# Two-photon decay of the hydrogenic 2s state

An electron of mass $m$ and charge $-e$ is bound to a fixed, spinless point nucleus of charge $Ze$, and the radiation field starts in its vacuum state. The problems below build the rate at which the $2s$ state decays by emitting two photons, then find the nuclear charge at which one-photon magnetic decay overtakes it. At each prompt, commit to an answer before reading on.

## Premises and conventions

We use SI units, with fine-structure constant $\alpha$, Bohr radius $a_0$ and Hartree energy $E_h=\alpha^2mc^2$, so that $a_0E_h=\alpha\hbar c$. Each rate is calculated in the lowest order of perturbation theory in the field that allows it, and at its own leading order in $Z\alpha$. Problems 1 to 7 use the Schrödinger Hamiltonian, in which spin is a spectator, and the electric-dipole (E1) coupling $e\,\mathbf r\cdot\mathbf E$, with the field taken at the nucleus.

The scaled radius is $\rho=Zr/a_0$ and the scaled energy is $\lambda=E/(Z^2E_h)$. The bound levels are then $\lambda_n=-1/(2n^2)$ for every $Z$. The reduced radial functions are real and normalised by $\int u^2\,d\rho=1$, with all radial integrals running from $0$ to $\infty$:

$$u_{1s}=2\rho e^{-\rho},\qquad u_{2s}=\frac{\rho(2-\rho)}{2\sqrt2}e^{-\rho/2},\qquad u_{2p}=\frac{\rho^2}{2\sqrt6}e^{-\rho/2}.$$

The radial dipole integral is $R(a,b)=\int u_a\,\rho\,u_b\,d\rho$. The energy released in the decay to $1s$ is

$$E_0=\hbar\omega_0=\tfrac38Z^2E_h.$$

## Problem 1. Why two photons?

Show that $2s$ has no one-photon E1 decay. Identify the states that link $2s$ to $1s$ in two E1 steps, and decide whether any of them can be resonant.

**Solution.** The operator $\mathbf r$ is odd under inversion and both $s$ states are even, so $\langle1s|\mathbf r|2s\rangle=0$. The $2p$ states are degenerate with $2s$ in this Hamiltonian. A one-photon E1 rate carries the factor $\omega^3$, so the rate to $2p$ is zero as well.

> **Predict.** Which angular momentum must an intermediate state have? Must it be a bound state?

Each component of $\mathbf r$ is $r$ times a spherical harmonic with $l=1$. Acting on an $s$ state it therefore produces a pure $p$ function. Expanding that function takes the complete set of $p$ states, bound and continuum. From here on, a sum over $np$ includes the integral over the $p$ continuum.

Energy conservation between the initial and final states fixes the sum of the photon energies. We write

$$\hbar\omega_1=yE_0,\qquad \hbar\omega_2=(1-y)E_0,\qquad 0<y<1.$$

An intermediate state, with the atom in $np$ and one photon present, lies above the initial state by $E_{np}-E_{2s}+\hbar\omega$. Since $E_{np}\ge E_{2s}$, this is positive, and no intermediate state is resonant for $0<y<1$.

## Problem 2. The second-order rate

Find the rate of emission into the solid angles $d\Omega_1$ and $d\Omega_2$, with real polarisation vectors $\boldsymbol\epsilon_1$ and $\boldsymbol\epsilon_2$, and with the first frequency in the interval $d\omega_1$.

**Solution.** Quantise the field in a volume $\mathcal V$. Creating a photon in an empty mode contributes, up to a phase, the field amplitude $\sqrt{\hbar\omega/(2\varepsilon_0\mathcal V)}\,\boldsymbol\epsilon$.

> **Predict.** Either photon can be created first. Should the two orderings be added as amplitudes or as probabilities?

Both orderings end in the same state of atom and field, so their amplitudes add. Second-order perturbation theory gives, up to a common phase,

$$\mathcal A=\frac{e^2\hbar\sqrt{\omega_1\omega_2}}{2\varepsilon_0\mathcal V}\,T,$$

$$T=\sum_I\frac{\langle1s|\boldsymbol\epsilon_2\cdot\mathbf r|I\rangle\langle I|\boldsymbol\epsilon_1\cdot\mathbf r|2s\rangle}{E_I-E_{2s}+\hbar\omega_1}+(1\leftrightarrow2),$$

where $I$ runs over the atomic states. For each polarisation there are $\mathcal V\omega^2\,d\omega\,d\Omega/(2\pi c)^3$ modes, and Fermi's golden rule reads

$$dW=\frac{2\pi}{\hbar}|\mathcal A|^2\,\delta(E_0-\hbar\omega_1-\hbar\omega_2)\prod_{i=1}^2\frac{\mathcal V\omega_i^2\,d\omega_i\,d\Omega_i}{(2\pi c)^3}.$$

The volume cancels, and the integral over $\omega_2$ supplies a factor $1/\hbar$. Substituting $e^2/\varepsilon_0=4\pi\alpha\hbar c$ gives

$$dW=\frac{\alpha^2\hbar^2}{(2\pi)^3c^4}\,\omega_1^3\omega_2^3\,|T|^2\,d\omega_1\,d\Omega_1\,d\Omega_2.\tag{1}$$

Each photon brings three powers of its frequency: one from the squared field amplitude and two from the number of modes.

## Problem 3. The angle between the photons

Reduce $T$ to radial integrals. Then sum over polarisations and find the distribution of the angle $\theta$ between the two photon directions.

**Solution.** Let $\mathbf n=\mathbf r/r$, and choose real $p$ orbitals with angular parts $\sqrt{3/4\pi}\,n_a$, where $a$ labels a Cartesian axis. Since $\int n_an_b\,d\Omega=\frac{4\pi}{3}\delta_{ab}$, the angular matrix element of $n_b$ between an $s$ orbital and the orbital $p_a$ is $\delta_{ab}/\sqrt3$. Multiplying two such elements and summing over the three orbitals gives $\frac13\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2$ for either ordering.

The two lengths in $T$ supply $(a_0/Z)^2$, and the denominator supplies $1/(Z^2E_h)$. Therefore

$$T=\frac{a_0^2}{3Z^4E_h}\,(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)\,S(y),\tag{2}$$

with the dimensionless sum

$$S(y)=\sum_{np}R(1s,np)R(np,2s)\left[\frac1{\lambda_n-\lambda_2+\frac38y}+\frac1{\lambda_n-\lambda_2+\frac38(1-y)}\right].\tag{3}$$

> **Predict.** Polarisations are transverse. Is the pair more likely to leave along one line or at right angles?

For a photon travelling along the unit vector $\hat{\mathbf k}$, the sum of $\epsilon_a\epsilon_b$ over its two polarisations is $\delta_{ab}-\hat k_a\hat k_b$. With repeated indices summed,

$$\sum_{\rm pol}(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)^2=(\delta_{ab}-\hat k_{1a}\hat k_{1b})(\delta_{ab}-\hat k_{2a}\hat k_{2b})=3-1-1+\cos^2\theta.$$

The angular factor is thus $1+\cos^2\theta$, independent of $y$ and $Z$. Per unit solid angle, parallel or antiparallel emission is twice as likely as emission at right angles. The normalised density in $\cos\theta$ is $\frac38(1+\cos^2\theta)$. Because $\cos^2\theta$ averages to $1/3$ over a sphere,

$$\iint(1+\cos^2\theta)\,d\Omega_1\,d\Omega_2=(4\pi)^2\cdot\frac43=\frac{64\pi^2}{3}.\tag{4}$$

## Problem 4. The spectrum and its dependence on Z

Combine these results into $dW/dy$. Find its symmetry, and express the total decay rate as an integral.

**Solution.**

> **Predict.** Count the powers of $Z$ in the frequencies and in $|T|^2$ before collecting any constants.

The factor $\omega_1^3\omega_2^3\,d\omega_1$ equals $\omega_0^7\,y^3(1-y)^3\,dy$, which scales as $Z^{14}$. By (2), $|T|^2$ scales as $Z^{-8}$, because $S$ contains no $Z$. The rate therefore scales as $Z^6$.

Inserting (2) and (4) into (1) gives

$$\frac{dW}{dy}=\frac{8}{27\pi}\,\frac{\alpha^2\hbar^2\omega_0^7a_0^4}{c^4Z^8E_h^2}\,y^3(1-y)^3S(y)^2.$$

Now use $a_0/c=\alpha\hbar/E_h$ and $\hbar\omega_0=\frac38Z^2E_h$. The numerical factor becomes $\frac{8}{27\pi}\left(\frac38\right)^7=\frac{3^4}{2^{18}\pi}$, so

$$\frac{dW}{dy}=\frac{3^4}{2^{18}\pi}\,Z^6\,\Gamma_0\,y^3(1-y)^3S(y)^2,\qquad\Gamma_0=\frac{\alpha^6E_h}{\hbar}.\tag{5}$$

The rate unit $\Gamma_0$ is 6243 s$^{-1}$. Replacing $y$ by $1-y$ exchanges the two terms of (3), so the spectrum is symmetric about $y=1/2$. The mean photon energy is consequently $E_0/2$.

> **Predict.** Is the decay rate the integral of (5) from $0$ to $1$?

Exchanging the labels 1 and 2 leaves the two-photon state unchanged. An integral over all directions, polarisations and values of $y$ thus counts each final state twice. Equation (5) is the number of photons emitted per unit time and per unit $y$, and the decay rate is half its integral:

$$W_{2\gamma}=\frac12\int_0^1\frac{dW}{dy}\,dy=\int_0^{1/2}\frac{dW}{dy}\,dy.\tag{6}$$

## Problem 5. What the 2p state contributes

Evaluate the $2p$ term of (3). Use it to find how the spectrum behaves at its ends, and calculate the rate that this term would give alone.

**Solution.** The integral $\int\rho^je^{-b\rho}\,d\rho=j!/b^{j+1}$ gives

$$R(1s,2p)=\frac{2^7\sqrt6}{3^5},\qquad R(2p,2s)=-3\sqrt3,$$

with product $-2^7\sqrt2/3^3$. The two denominators are $\frac38y$ and $\frac38(1-y)$, so the $2p$ term is

$$S_{2p}(y)=-\frac{2^{10}\sqrt2}{3^4}\,\frac1{y(1-y)}.\tag{7}$$

> **Predict.** Equation (5) contains $y^3$. Does the spectrum start as $y^3$?

Every other $p$ state has denominators of at least $\lambda_3-\lambda_2$. By the Cauchy–Schwarz inequality, the sum of the magnitudes of their numerators is at most the product of the norms of $\rho u_{1s}$ and $\rho u_{2s}$. The rest of $S$ therefore stays bounded as $y\to0$, while (7) grows as $1/y$. Its square removes two powers of $y$, and the spectrum starts linearly:

$$\frac{dW}{dy}\to\frac{8}{3^4\pi}\,Z^6\Gamma_0\,y\qquad(y\to0).$$

By symmetry it vanishes linearly at $y=1$ too.

Putting (7) in place of $S$ over the whole range turns (5) into $\frac{8}{3^4\pi}Z^6\Gamma_0\,y(1-y)$. The integral of $y(1-y)$ from $0$ to $1$ is $1/6$, so (6) gives

$$W_{2p}=\frac{2}{3^5\pi}\,Z^6\Gamma_0.$$

For $Z=1$ this is 16.4 s$^{-1}$.

> **Predict.** Will the remaining $p$ states raise this rate or lower it?

Completeness of the $p$ states fixes the sum of all the numerators:

$$\sum_{np}R(1s,np)R(np,2s)=\int u_{1s}\,\rho^2\,u_{2s}\,d\rho=-\frac{2^9\sqrt2}{3^5}.$$

This equals −2.98, whereas the $2p$ numerator is −6.70. The other numerators therefore add up to 3.72, with the opposite sign. All denominators are positive, which points to a partial cancellation. Problem 7 settles the question with the full sum.

## Problem 6. Summing all the p states

Turn (3), including its continuum, into a convergent discrete series.

**Solution.** The $p$ states are the eigenfunctions of the radial Hamiltonian

$$h=-\frac12\frac{d^2}{d\rho^2}+\frac1{\rho^2}-\frac1\rho.$$

Each of the two sums in (3) is a matrix element of an inverse operator,

$$G(\kappa)=\int\rho u_{1s}\,\left(h+\tfrac12\kappa^2\right)^{-1}\rho u_{2s}\,d\rho.$$

The first sum has $\frac12\kappa^2=-\lambda_2+\frac38y=\frac18(1+3y)$, and the second has $1-y$ in place of $y$. Hence

$$S(y)=G\left(\tfrac12\sqrt{1+3y}\right)+G\left(\tfrac12\sqrt{4-3y}\right),\tag{8}$$

and we need $G$ for $\frac12<\kappa<1$. Finding it amounts to solving $(h+\frac12\kappa^2)w=\rho u_{2s}$ for a function $w$ that is regular at the origin and decays at infinity.

> **Predict.** Eigenfunctions at fixed nuclear charge include a continuum. What happens if we fix a negative energy and let the charge vary?

The allowed charges are then discrete. A bound $p$ state with principal number $\nu$ and scaled charge $\nu\kappa$ has the energy $-\frac12\kappa^2$ for every $\nu$. These states are the Sturmian functions

$$\phi_\nu=\rho^2e^{-\kappa\rho}L^{(3)}_{\nu-2}(2\kappa\rho),\qquad\nu=2,3,\dots,$$

where the associated Laguerre polynomials are normalised by $L^{(3)}_j(0)=\binom{j+3}{3}$. They form a complete set because the Laguerre polynomials do. Their Coulomb term differs from that of $h$ by the charge $\nu\kappa-1$, and Laguerre orthogonality gives their norm:

$$\left(h+\tfrac12\kappa^2\right)\phi_\nu=\frac{\nu\kappa-1}{\rho}\,\phi_\nu,\qquad\int\frac{\phi_\nu\phi_\mu}{\rho}\,d\rho=\frac{c_\nu\,\delta_{\nu\mu}}{(2\kappa)^4},$$

with $c_\nu=\nu(\nu^2-1)$.

Define $A_\nu=\int\rho u_{1s}\phi_\nu\,d\rho$ and $B_\nu=\int\rho u_{2s}\phi_\nu\,d\rho$. Expand $w$ in the $\phi_\nu$, multiply its equation by one of them and integrate. The coefficient of $\phi_\nu$ comes out as $(2\kappa)^4B_\nu/[c_\nu(\nu\kappa-1)]$, so

$$G(\kappa)=\sum_{\nu=2}^\infty\frac{(2\kappa)^4A_\nu B_\nu}{c_\nu(\nu\kappa-1)}.\tag{9}$$

Both overlaps follow from the Laplace transform of a Laguerre polynomial,

$$J(b)=\int\rho^3e^{-(b+\kappa)\rho}L^{(3)}_{\nu-2}(2\kappa\rho)\,d\rho=c_\nu\frac{(b-\kappa)^{\nu-2}}{(b+\kappa)^{\nu+2}}.$$

Each extra power of $\rho$ is produced by $-d/db$. Thus $A_\nu=-2J'(1)$ and $B_\nu=-[2J'(\frac12)+J''(\frac12)]/(2\sqrt2)$. With $x=\nu\kappa$, the derivatives give

$$A_\nu=-4c_\nu(x-2)\frac{(1-\kappa)^{\nu-3}}{(1+\kappa)^{\nu+3}},$$

$$B_\nu=-\frac{c_\nu}{\sqrt2}\left[(x-1)(2x-3)+\left(\tfrac12-2\kappa^2\right)(x-2)\right]\frac{(\frac12-\kappa)^{\nu-4}}{(\frac12+\kappa)^{\nu+4}}.$$

The defining integrals are finite, so the negative powers that appear for $\nu=2$ and $3$ are cancelled by zeros of the polynomial factors. The pole of (9) at $\nu=2$, $\kappa=\frac12$ is the $2p$ pole of (7).

For large $\nu$ the ratio of successive terms tends in magnitude to

$$\frac{(1-\kappa)(\kappa-\frac12)}{(1+\kappa)(\kappa+\frac12)}=\frac{3-t}{3+t},\qquad t=2\kappa+\frac1\kappa.$$

Since $t\ge2\sqrt2$, this limit is at most 0.0294. The series converges geometrically across the spectrum.

## Problem 7. A check, the spectrum and the total rate

Check (9) at $\kappa=1$ by solving the differential equation directly. Then evaluate the spectrum and the decay rate.

**Solution.** Differentiation shows that $v=(\rho+\frac12\rho^2)u_{1s}$ satisfies $(h+\frac12)v=\rho u_{1s}$. The inverse operator is symmetric, so we may let it act to the left:

$$G(1)=\int\left(\rho^2+\tfrac12\rho^3\right)u_{1s}u_{2s}\,d\rho=-7\cdot\frac{2^8\sqrt2}{3^5}.$$

> **Predict.** How many terms of (9) survive as $\kappa\to1$?

For $\nu\ge4$, the overlap $A_\nu$ contains a positive power of $1-\kappa$ and vanishes. Two terms remain. In units of $2^8\sqrt2/3^5$, the term $\nu=2$ tends to $-4$ and the term $\nu=3$ to $-3$. Their sum is $-7$, in agreement with the direct solution.

Equations (5), (8) and (9), summed through $\nu=12$, give the following values. The other half of the spectrum follows by symmetry.

| $y$ | $S_{2p}(y)$ | $S(y)$ | $Z^{-6}\,dW/dy$ (s$^{-1}$) |
|---|---|---|---|
| 1/20 | −376 | −338 | 7.52 |
| 1/10 | −199 | −165 | 12.1 |
| 1/4 | −95.4 | −68.0 | 18.7 |
| 1/2 | −71.5 | −47.1 | 21.3 |

At each listed point the full sum is smaller in magnitude than its $2p$ term. The tabulated spectrum rises towards the centre although $|S|$ falls, because the factor $y^3(1-y)^3$ grows faster than $S^2$ decreases.

Numerical integration of (6) for $Z=1$ gives 8.13060, 8.22935 and 8.22935 s$^{-1}$ when the series is cut after $\nu=4$, $8$ and $12$. The last two agree to one part in $10^5$ or better. We write the result as

$$W_{2\gamma}=C\,Z^6\,\Gamma_0,\qquad C=\frac{3^4}{2^{18}\pi}\int_0^{1/2}y^3(1-y)^3S(y)^2\,dy.\tag{10}$$

The constant $C$ is 0.001318, and the two-photon decay rate is

**$W_{2\gamma}$ = 8.229 $Z^6$ s$^{-1}$.**

For $Z=1$ the corresponding lifetime is 0.122 s. The $2p$ term alone overestimates the rate by a factor of 1.99, so the other $p$ states do lower it.

Where in the spectrum do the other $p$ states matter most? The plot shows $Z^{-6}\,dW/dy$, which is the same for every $Z$, from the full sum through $\nu=12$ and from the $2p$ term alone. The two curves share their linear start at either end, where the $2p$ pole dominates, and differ most at $y=1/2$, where the other states reduce the spectrum from 49.1 s$^{-1}$ to 21.3 s$^{-1}$.

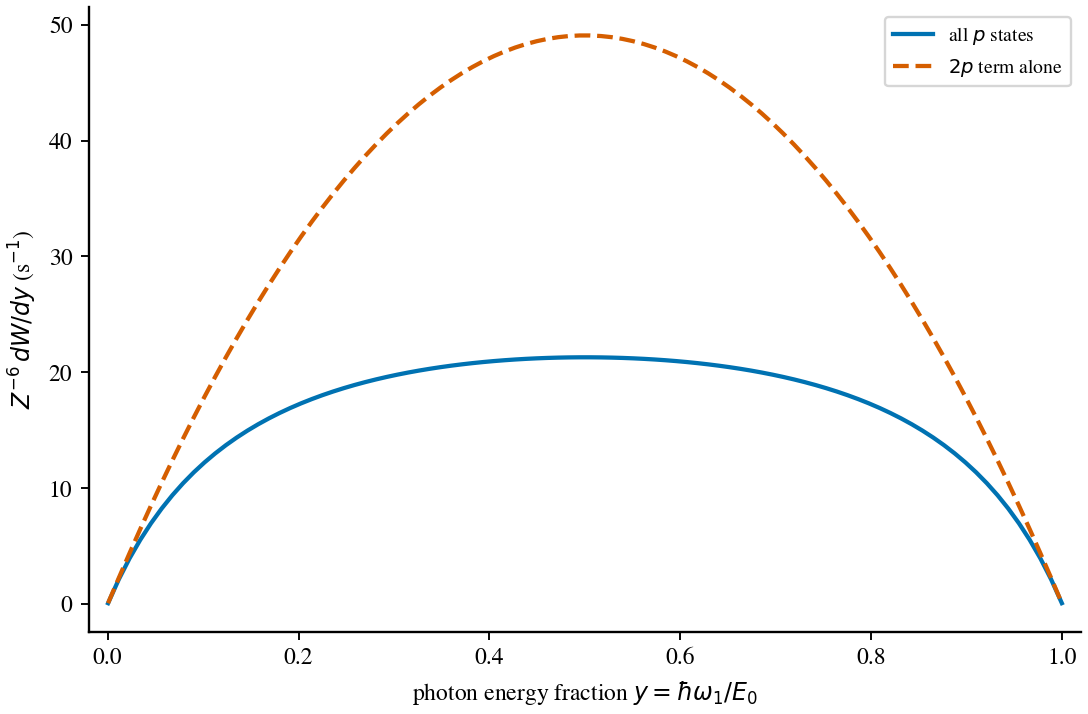

## Problem 8. The competing magnetic photon

A single photon linking two even-parity states with $j=\frac12$ must carry one unit of angular momentum and even parity, which makes it a magnetic-dipole (M1) photon. Find the leading M1 rate from $2s$ to $1s$.

In this problem set $\hbar=m=c=1$. Take as premises the radial Dirac equations for an $s_{1/2}$ state,

$$P'=\frac Pr+(2+E-V)Q,\qquad Q'=-\frac Qr-(E-V)P.$$

Here $V=-Z\alpha/r$, the energy $E$ excludes the rest energy, and the large and small components are normalised by $\int(P^2+Q^2)\,dr=1$. With subscripts 1 and 2 for $1s$ and $2s$, and $k=E_2-E_1$, take also the relativistic M1 formula, summed over the final spin:

$$W_{M1}=\alpha k^3M^2,\qquad M=-\frac2k\int j_1(kr)\,(P_1Q_2+Q_1P_2)\,dr,$$

where $j_1$ is the spherical Bessel function of order one.

**Solution.**

> **Predict.** The nonrelativistic magnetic moment acts on spin and angles, so its matrix element contains the overlap of $u_{1s}$ and $u_{2s}$, which is zero. If $M$ starts at order $(Z\alpha)^2$, which power of $Z$ does the rate carry?

Define $N=P_1P_2+Q_1Q_2$, $X=P_1Q_2+Q_1P_2$ and $Y=P_1Q_2-Q_1P_2$. The Dirac equations give

$$Y'=-kN,\qquad N'=\frac2r(N-2Q_1Q_2)+2X+kY.$$

Orthogonality means $\int N\,dr=0$. Integrating the first relation by parts gives $\int rY\,dr=\frac k2\int r^2N\,dr$. Multiplying the second by $r$ and integrating then yields

$$\int rX\,dr=2\int Q_1Q_2\,dr-\frac{k^2}{4}\int r^2N\,dr.$$

The scales are $r\sim(Z\alpha)^{-1}$, $Q/P\sim Z\alpha$ and $k\sim(Z\alpha)^2$, so both terms on the right are of order $(Z\alpha)^2$. In the expansion $j_1(kr)=\frac13kr\,(1-\frac1{10}k^2r^2+\dots)$, the second term contributes at this same order and the following one at order $(Z\alpha)^4$.

For that second term we need $X$ at leading order, $X=\frac12N'-N/r$, which gives $\int r^3X\,dr=-\frac52\int r^2N\,dr$. The two contributions containing $k^2$ then cancel:

$$M=-\frac23\left[\int rX\,dr-\frac{k^2}{10}\int r^3X\,dr\right]=-\frac43\int Q_1Q_2\,dr.$$

At leading order $Q=\frac12(P'-P/r)$, and integration by parts gives $\int Q_1Q_2\,dr=\frac14\langle1s|p^2|2s\rangle$. The Schrödinger equation replaces $p^2$ by $2(E_2-V)$, and the constant $E_2$ drops out by orthogonality. Therefore

$$M=-\frac23(Z\alpha)^2\int\frac{u_{1s}u_{2s}}{\rho}\,d\rho=-\frac23(Z\alpha)^2\,\frac{4\sqrt2}{3^3}=-\frac{8\sqrt2}{3^4}(Z\alpha)^2.$$

With $k=\frac38(Z\alpha)^2$, the rate has six powers of $Z$ from $k^3$ and four from $M^2$. Restoring the unit of rate, $mc^2/\hbar$, gives

$$W_{M1}=\frac{\alpha(Z\alpha)^{10}}{4\cdot3^5}\,\frac{mc^2}{\hbar}=\frac{\alpha^3Z^{10}}{4\cdot3^5}\,\Gamma_0.\tag{11}$$

Numerically, $W_{M1}$ = 2.50 × 10⁻⁶ $Z^{10}$ s$^{-1}$.

## Problem 9. The crossover

Let the $2s$ state decay through the two channels (10) and (11). At which $Z$ are their rates equal? Find the lifetime and the M1 share of the decays along the hydrogenic sequence. At which $Z$ do the two channels emit equal numbers of photons?

**Solution.**

> **Predict.** At $Z=1$ the two-photon rate exceeds the M1 rate by a factor of 3.30 × 10⁶. Can a nuclear charge of a few tens close that gap?

The ratio of the rates grows as the fourth power of $Z$:

$$\frac{W_{M1}}{W_{2\gamma}}=\left(\frac Z{Z_c}\right)^4,\qquad Z_c=\left(\frac{4\cdot3^5\,C}{\alpha^3}\right)^{1/4}.$$

The fourth root of the gap is $Z_c$ = 42.6. This is the crossing of the two leading-order formulas, and it lies at $Z\alpha$ = 0.311. Within these premises, two-photon decay is the faster channel up to $Z$ = 42, and M1 decay is the faster one from $Z$ = 43 on.

The channels end in different states of the field, so their rates add. The lifetime $\tau$ and the fraction $f$ of decays that go by M1 are

$$\tau=\frac1{W_{2\gamma}+W_{M1}},\qquad f=\frac{Z^4}{Z^4+Z_c^4}.$$

| $Z$ | $W_{2\gamma}$ (s$^{-1}$) | $W_{M1}$ (s$^{-1}$) | $\tau$ (s) | $f$ |
|---|---|---|---|---|
| 1 | 8.23 | 2.50 × 10⁻⁶ | 0.122 | 3.03 × 10⁻⁷ |
| 14 | 6.20 × 10⁷ | 7.22 × 10⁵ | 1.60 × 10⁻⁸ | 0.0115 |
| 26 | 2.54 × 10⁹ | 3.52 × 10⁸ | 3.45 × 10⁻¹⁰ | 0.122 |
| 40 | 3.37 × 10¹⁰ | 2.62 × 10¹⁰ | 1.67 × 10⁻¹¹ | 0.437 |
| 50 | 1.29 × 10¹¹ | 2.44 × 10¹¹ | 2.69 × 10⁻¹² | 0.655 |

At $Z_c$ each channel has the rate 4.93 × 10¹⁰ s$^{-1}$, the lifetime is 10.1 ps, and the energy released is $E_0$ = 18.5 keV.

> **Predict.** When the two rates are equal, do the two channels also emit equal numbers of photons?

An M1 decay puts one photon into a line at $E_0$. A two-photon decay puts two photons into the continuum between $0$ and $E_0$. At $Z_c$ the line and the continuum therefore carry equal energy, while the continuum holds twice as many photons. Equal photon numbers require $W_{M1}=2W_{2\gamma}$, which gives $Z=2^{1/4}Z_c$ = 50.7.